# Response of a spurious wafer-by-die interaction to changed conditions

## Question

An etch depth varies across a wafer of radius $R=$ 150 mm as a bowl, $z=a r^2$, where $r$ is the distance from the wafer centre. The depth changes by $D=aR^2=$ 10 nm from centre to edge. The wafer carries equal dies of width $w=$ 15 mm and height $h=$ 20 mm, all in the same orientation. There is no other variation and no measurement noise.

An analyst subtracts each die's mean and then the pattern common to all dies. The mean square of what remains is reported as the wafer-by-die interaction variance $V$.

Find $V$ for the reference case. Then predict the sign and size of its response to each change below, first by reasoning and then by calculation. Each change is made alone, starting from the reference case.

1. The wafer radius is 100 mm, with the same $D$ and the same dies.
2. The die height is 10 mm, with the same width.
3. The bowl's centre is displaced by $d=$ 20 mm along the die width, with the same $a$.
4. Depth is measured at the four corners of each die instead of uniformly over its area.
5. Only dies in the half-wafer $X>0$ are measured, where $X$ runs along the die width.
6. Only whole dies are measured, on a grid with one die centred on the wafer centre.

**Conventions.** A die centre is at $(X,Y)$ from the wafer centre, and a point in the die is at $(x,y)$ from the die centre. Angle brackets denote an average over dies, and an overbar an average over points in a die. Variances are plain mean squares, without a correction for degrees of freedom. In the reference case the points cover each die uniformly. The dies are treated as small and filling the wafer, so that averages over die centres become area averages over the disc of radius $R$. Changes 1 to 5 keep this small-die premise; change 6 replaces it by a count of dies.

## Solution: the reference case

At a point in a die,

$$z=a\left[X^2+Y^2+2(Xx+Yy)+x^2+y^2\right].$$

The measured points are symmetric about both midlines of the die, so $\overline{x}=\overline{y}=\overline{xy}=0$. The quantities to be combined are

- the die mean, $a\left[X^2+Y^2+\overline{x^2}+\overline{y^2}\right]$;
- the mean over dies at a fixed point, $a\left[\langle X^2+Y^2\rangle+2\langle X\rangle x+2\langle Y\rangle y+x^2+y^2\right]$;
- the grand mean, $a\left[\langle X^2+Y^2\rangle+\overline{x^2}+\overline{y^2}\right]$.

The interaction residual is $z$ minus the first two, plus the third:

$$e=2a\left[(X-\langle X\rangle)x+(Y-\langle Y\rangle)y\right].$$

The term $x^2+y^2$ has gone into the common pattern, and $X^2+Y^2$ into the die means. What survives is a tilt that differs from die to die. Squaring and averaging, with $\overline{xy}=0$, gives

$$V=4a^2\left(s_X^2\,\overline{x^2}+s_Y^2\,\overline{y^2}\right),\qquad s_X^2=\langle X^2\rangle-\langle X\rangle^2,$$

and $s_Y^2$ is defined likewise. This general form serves all six changes.

For uniform points, $\overline{x^2}=w^2/12$ and $\overline{y^2}=h^2/12$. For a full disc, $\langle X\rangle=\langle Y\rangle=0$ and

$$\langle X^2\rangle=\frac{1}{\pi R^2}\int_0^{2\pi}\!\!\int_0^R \rho^3\cos^2\theta\,d\rho\,d\theta=\frac{R^2}{4}=\langle Y^2\rangle.$$

Hence

$$V_0=\frac{a^2R^2(w^2+h^2)}{12}=\frac{D^2(w^2+h^2)}{12R^2}.$$

Here $a=D/R^2=$ 4.44 × 10⁻⁴ nm/mm², so $V_0=$ 0.231 nm². The apparent interaction has a standard deviation $\sqrt{V_0}=$ 0.481 nm, although depth depends on wafer position alone.

## Solution: the six changes

### 1. Smaller wafer, same centre-to-edge change

**Reasoning.** The same depth change now occurs over a shorter radius, so the bowl is steeper. Its slope at a given fraction of the radius scales as $D/R$. The tilts across the unchanged dies grow in that proportion, so $V$ rises as $1/R^2$. The form $a^2R^2$ gives the same answer once $a=D/R^2$ is allowed to change; holding $a$ fixed would predict the wrong sign.

**Calculation.**

$$\frac{V}{V_0}=\left(\frac{R_{\text{old}}}{R_{\text{new}}}\right)^2.$$

The factor is 2.25, and the standard deviation rises to 0.722 nm.

The choice between holding $D$ and holding $a$ fixed is illustrated by plotting $V/V_0$ against the new wafer radius for both cases, with dies of 15 mm by 20 mm. The curves cross at the reference radius of 150 mm. On a smaller wafer, $V$ rises if $D$ is kept at 10 nm but falls if $a$ keeps its reference value.

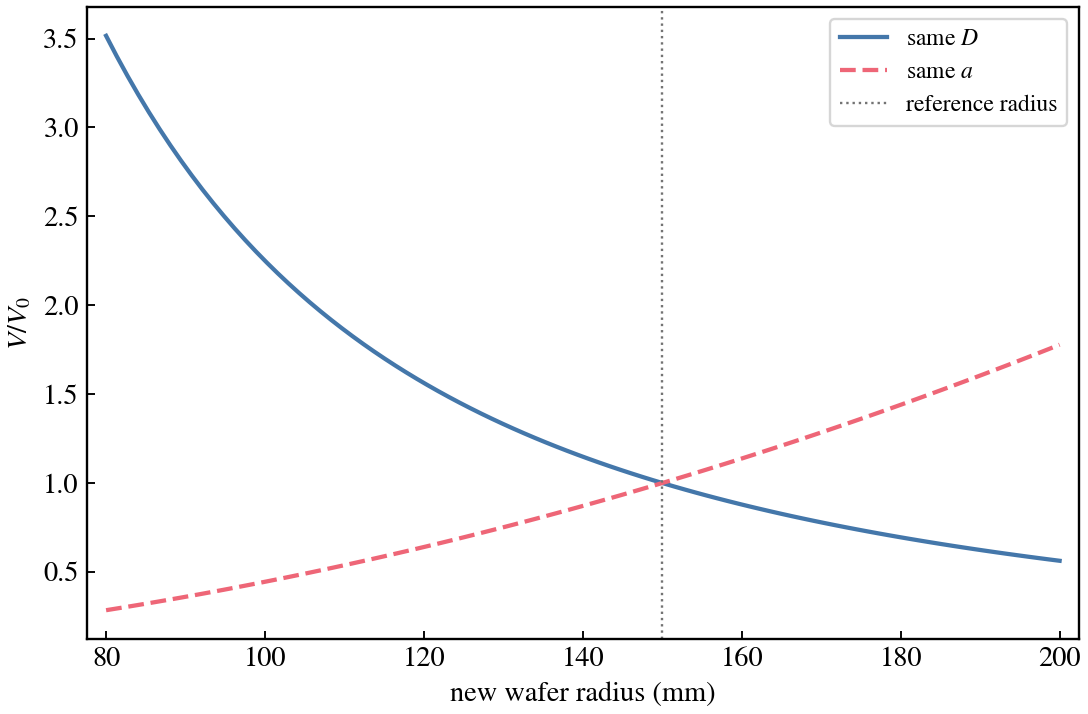

### 2. Shorter dies

**Reasoning.** A tilt produces less depth difference over a shorter die, so $V$ falls. The height contributes the fraction $h^2/(w^2+h^2)=$ 0.640 of $V_0$. Halving the height reduces this part to one quarter and leaves the width part alone. The total must therefore stay above one quarter of $V_0$.

**Calculation.** With $h'$ the new height,

$$\frac{V}{V_0}=\frac{w^2+h'^2}{w^2+h^2}.$$

The factor is 0.520, and the standard deviation falls to 0.347 nm.

### 3. Displaced bowl

**Reasoning.** Displacing a parabola without changing its curvature adds a constant and a plane. The plane tilts every die equally, so this tilt belongs to the common die pattern. The plane's variation between die centres belongs to the die means. The predicted effect on $V$ is zero.

**Calculation.** With the bowl centred at $(d,0)$,

$$a\left[(X+x-d)^2+(Y+y)^2\right]=a r^2-2adX-2adx+ad^2.$$

The second and fourth terms are constant within each die and vanish with the die means. The third is the same function of $x$ in every die and vanishes with the common pattern. Thus $V=V_0$. The displacement does alter the common pattern: it adds a depth difference of magnitude $2adw=$ 0.267 nm across the width of every die.

### 4. Four corner points

**Reasoning.** A tilt about the die centre has its largest excursions at the corners. Moving all points there raises $V$. For uniform points the mean square of $x$ is one third of its value at the edges $x=\pm w/2$, and the same holds for $y$. The predicted factor is therefore 3.

**Calculation.** At the corners, $\overline{x^2}=w^2/4$, $\overline{y^2}=h^2/4$ and $\overline{xy}=0$. The general form gives

$$V=4a^2\,\frac{R^2}{4}\,\frac{w^2+h^2}{4}=\frac{a^2R^2(w^2+h^2)}{4}=3V_0.$$

The standard deviation rises by the factor $\sqrt3$, to 0.833 nm. The bowl is unchanged; the sampling plan alone causes the rise.

### 5. Half of the wafer

**Reasoning.** The sampled dies now share a mean tilt along $x$, because $\langle X\rangle$ is positive. The common pattern absorbs this mean tilt, so $V$ falls. The spread of centres along $Y$ is the same as before. At most the width part can disappear, and it makes up the fraction $w^2/(w^2+h^2)=$ 0.360 of $V_0$. The fall must be smaller than this fraction, since the centres still have some spread along $X$.

**Calculation.** By symmetry $\langle X^2\rangle$ and $\langle Y^2\rangle$ remain $R^2/4$, and $\langle Y\rangle=0$. The mean of $X$ is

$$\langle X\rangle=\frac{2}{\pi R^2}\int_{-\pi/2}^{\pi/2}\!\!\int_0^R\rho^2\cos\theta\,d\rho\,d\theta=\frac{4R}{3\pi}.$$

Therefore $s_X^2=R^2\left[1/4-16/(9\pi^2)\right]$ and $s_Y^2=R^2/4$, which give

$$\frac{V}{V_0}=1-\frac{64}{9\pi^2}\,\frac{w^2}{w^2+h^2}.$$

The factor is 0.741, a fall of 25.9 %. The standard deviation becomes 0.414 nm.

### 6. Whole dies only

**Reasoning.** A whole die cannot have its centre at the wafer edge. The most distant centres, which carry the largest tilts, are missing, so $V$ should fall. For a size estimate, note that every die whose centre lies within $R-g/2$ of the wafer centre is whole, where $g=\sqrt{w^2+h^2}$ is the die diagonal. If the centres filled a disc of that radius, $V$ would change by the factor

$$\left(1-\frac{g}{2R}\right)^2,$$

which is 0.840.

**Calculation.** Put the centres at $X=iw$, $Y=jh$ with integers $i,j$. A die is whole if its farthest corner is on the wafer:

$$\left(|i|+\tfrac12\right)^2w^2+\left(|j|+\tfrac12\right)^2h^2\le R^2.$$

Since $w>0$, this requires $|j|+\tfrac12<R/h=$ 7.50, hence $|j|\le6$. In row $j$ the index $i$ runs from $-n_j$ to $n_j$, with

$$n_j=\left\lfloor\frac{\sqrt{R^2-(|j|+\frac12)^2h^2}}{w}-\frac12\right\rfloor.$$

The number of dies is $N=\sum_j(2n_j+1)=$ 199. The grid is symmetric, so $\langle X\rangle=\langle Y\rangle=0$. Using $\sum_{i=-n}^{n}i^2=n(n+1)(2n+1)/3$,

$$s_X^2=\frac{w^2}{N}\sum_{j=-6}^{6}\frac{n_j(n_j+1)(2n_j+1)}{3},\qquad s_Y^2=\frac{h^2}{N}\sum_{j=-6}^{6}j^2(2n_j+1).$$

The sums give $s_X^2=$ 4960 mm² and $s_Y^2=$ 4540 mm², against $R^2/4=$ 5625 mm² for the filled disc. With uniform points in each die,

$$V=\frac{a^2}{3}\left(w^2s_X^2+h^2s_Y^2\right).$$

The factor is $V/V_0=$ 0.834, which differs from the estimate by 0.77 %. The standard deviation is 0.439 nm.

## Summary of answers

| Change | Sign of effect on $V$ | $V/V_0$ | $\sqrt V$ in nm |
|---|---|---:|---:|
| Reference | none | 1 | 0.481 |
| 1. Smaller wafer, same $D$ | rise | 2.25 | 0.722 |
| 2. Shorter dies | fall | 0.520 | 0.347 |
| 3. Displaced bowl, same $a$ | none | 1 | 0.481 |
| 4. Corner points | rise | 3 | 0.833 |
| 5. Half-wafer | fall | 0.741 | 0.414 |
| 6. Whole dies only | fall | 0.834 | 0.439 |

All six answers follow from one statement: the apparent interaction is the die-to-die spread of the bowl's local tilt, weighted by the mean square position of the measured points within a die.